Exchange of trichlorosilane and dichlorosilane through SiCl2: limits and scaling

1. The model and its rate law

Two reversible gas reactions share the intermediate SiCl2:

SiHCl3 ⇌ SiCl2 + HCl (forward k₁, reverse k₋₁)
SiH2Cl2 ⇌ SiCl2 + H2 (forward k₂, reverse k₋₂)

Write C₃ = [SiHCl3], C₂ = [SiH2Cl2], A = [HCl], H = [H2] and S = [SiCl2]. The premises are mass-action rates, an ideal gas at one temperature, rate constants that do not depend on composition or pressure, and no other source or sink of SiCl2. Supply and removal hold C₃, C₂, A and H fixed. The net rate r counts as positive from SiHCl3 to SiH2Cl2.

The balance for the intermediate is

dS/dt = k₁C₃ + k₂C₂ − S/τ, with τ = 1/(k₋₁A + k₋₂H).

Starting from S = 0, its solution is S(t) = S∞(1 − e^(−t/τ)), with

S∞ = (k₁C₃ + k₂C₂)/(k₋₁A + k₋₂H).

Predict: which two reaction rates must be equal once S is stationary?

The net rate of the first reaction equals the net rate at which the second consumes SiCl2. Hence r = k₁C₃ − k₋₁A S∞. Over the common denominator, the terms k₁k₋₁C₃A cancel:

r = (k₁k₋₂C₃H − k₋₁k₂A C₂)/(k₋₁A + k₋₂H).

2. Dimensional analysis

Four rate constants and four concentrations determine r. Their dimensions are built from concentration and time, so the eight quantities form six independent dimensionless groups.

Predict: how many of the six does r/(k₁C₃) need?

Divide numerator and denominator by k₋₂H. Two groups remain:

α = k₋₁A/(k₋₂H), the capture of SiCl2 by HCl relative to that by H2
δ = k₂C₂/(k₁C₃), the supply of SiCl2 from SiH2Cl2 relative to that from SiHCl3

y = r/(k₁C₃) = (1 − αδ)/(1 + α) = −δ + (1 + δ)/(1 + α).

The amount of intermediate needs a third group, θ = k₁/(k₋₂H):

S∞/C₃ = θ(1 + δ)/(1 + α).

Now multiply all four concentrations by a factor λ. Both α and δ stay fixed, so r grows as λ, while τ and S∞/C₃ fall as 1/λ.

3. Small and large α

Predict: what happens to r when HCl captures hardly any SiCl2, and what when it captures nearly all?

Small α: y = 1 − (1 + δ)α + remainder, where the remainder is (1 + δ)α²/(1 + α). Every SiCl2 goes on to SiH2Cl2 in the limit, and r tends to k₁C₃.

Large α: y = −δ + (1 + δ)/α − remainder, where the remainder is (1 + δ)/[α(1 + α)]. Every SiCl2 returns to SiHCl3 in the limit, and r tends to −k₂C₂.

At α = 1 the two captures are equal, and y = (1 − δ)/2 lies midway between the limits 1 and −δ. This is the capture crossover.

4. Small and large δ

At fixed α, y is linear in δ, so two terms give it completely.

Small δ: the leading term is 1/(1 + α), and the relative correction is −αδ.
Large δ: the leading term is −αδ/(1 + α), and the relative correction is −1/(αδ).

The terms balance at αδ = 1, where r changes sign. This is the direction crossover. It can be written

A C₂/(C₃H) = K, with K = k₁k₋₂/(k₋₁k₂),

which is the equilibrium condition of SiHCl3 + H2 ⇌ SiH2Cl2 + HCl.

Predict: can α be large while r is still positive?

Yes, if δ is small enough. For 1 ≪ α ≪ 1/δ,

y = (1/α)(1 − αδ − 1/α + higher terms).

The leading rate is then r = k₁k₋₂C₃H/(k₋₁A). The first reaction is nearly balanced, and capture by H2 sets the pace. The sum of the two corrections, αδ + 1/α, is smallest at α = 1/√δ, where it equals 2√δ. If δ ≥ 1, the direction crossover comes at α ≤ 1, and this window is absent.

With δ = 1/2 the net rate changes sign above the capture crossover, at α = 2, whereas with δ = 2 it does so below, at α = 1/2, and with δ = 0 it stays positive. The curves show y = r/(k₁C₃) against α, with δ held at each of these three values. All start near 1 at small α and level off towards −δ at large α.

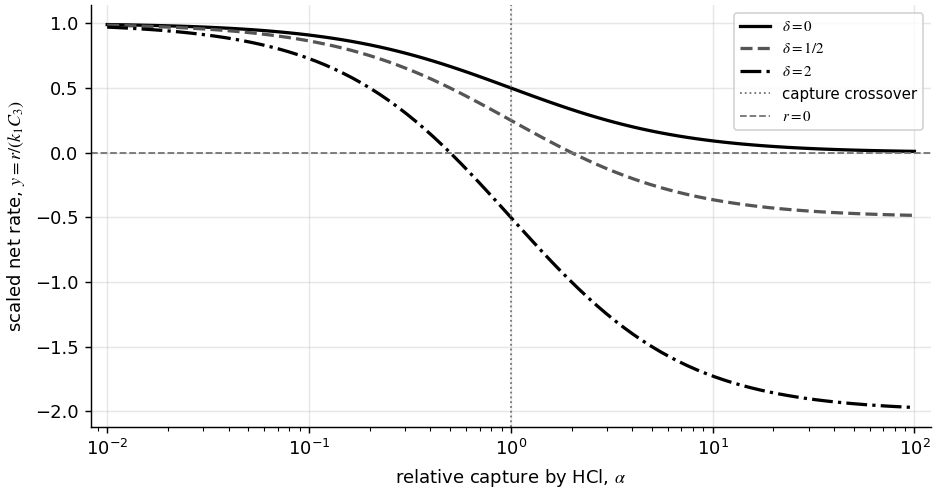

5. Back to the original parameters

Each line varies one quantity and holds the others fixed.

• A or k₋₁
Small: r ≈ k₁C₃ − (k₁C₃ + k₂C₂)k₋₁A/(k₋₂H).
Large: r ≈ −k₂C₂ + (k₁C₃ + k₂C₂)k₋₂H/(k₋₁A).
Capture crossover: A* = k₋₂H/k₋₁.

• H or k₋₂
The two expressions above exchange places: the second holds for small values, the first for large ones.
Capture crossover: H* = k₋₁A/k₋₂.

• C₃ or k₁
Small: r starts from −k₂C₂α/(1 + α), with correction +k₁C₃/(1 + α).
Large: the same two terms exchange roles.
Direction crossover: k₁C₃ = αk₂C₂.

• C₂ or k₂
Small: r starts from k₁C₃/(1 + α), with correction −αk₂C₂/(1 + α).
Large: the same two terms exchange roles.
Direction crossover: k₂C₂ = k₁C₃/α.

6. Numbers for SiHCl3 in H2 with HCl

Take 1350 K and a mixture of 1 percent SiHCl3 and 5 percent HCl, with H2 as the rest. The partial pressures of these three add to 1 atm, and SiCl2 comes on top. SiH2Cl2 is first held at zero, so δ = 0.

The rate constants at this temperature are assumed model parameters:

k₁ = 100 s⁻¹
k₂ = 30 s⁻¹
k₋₁ = 100 m³ mol⁻¹ s⁻¹
k₋₂ = 0.6 m³ mol⁻¹ s⁻¹

They give K = 0.0200. All results below belong to this model.

Predict: which species captures more SiCl2, the abundant H2 or the dilute HCl?

The concentrations are A = 0.451 mol/m³ and H = 8.49 mol/m³. They give α = 8.87, so HCl wins: its larger rate constant outweighs its smaller concentration. The fraction of SiCl2 that goes on to SiH2Cl2 is

y = 1/(1 + α) = 0.101.

The net rate is r = 0.915 mol m⁻³ s⁻¹.

Compare the large-α estimates. The leading term 1/α gives 0.113; with its correction, 1/α − 1/α² gives 0.100. Relative to the full y, the first is too high by 1/α, or 11 percent. The second is too low by 1/α², or 1.3 percent.

Where are the crossovers?

• With H fixed, A* = 0.0509 mol/m³, a partial pressure equal to 0.564 percent of 1 atm. The stated HCl content lies above it.
• With A fixed, H* = 75.2 mol/m³. This exceeds the combined concentration of the three held gases, 9.03 mol/m³.
• With SiH2Cl2 added on top and the other concentrations fixed, r vanishes at C₂ = KC₃H/A = 0.0339 mol/m³.

Predict: what is r at twice that last concentration?

Since r is linear in C₂, it has the same magnitude as at C₂ = 0 and the opposite sign.

The local reaction orders place the mixture between the limits. For δ = 0, the order in HCl is ∂ln r/∂ln A = −α/(1 + α) = −0.899, and the order in H2 is the opposite number. The order in SiHCl3 is 1. The three add to 1, in agreement with r ∝ λ.

Finally, test the meaning of "stationary". The relaxation time is τ = 19.9 ms, and S∞/C₃ = 1.99. The intermediate is therefore more concentrated than SiHCl3. Its stationarity here rests on the fixed concentrations of the other gases and on a wait of several τ, and it does not require S to be small.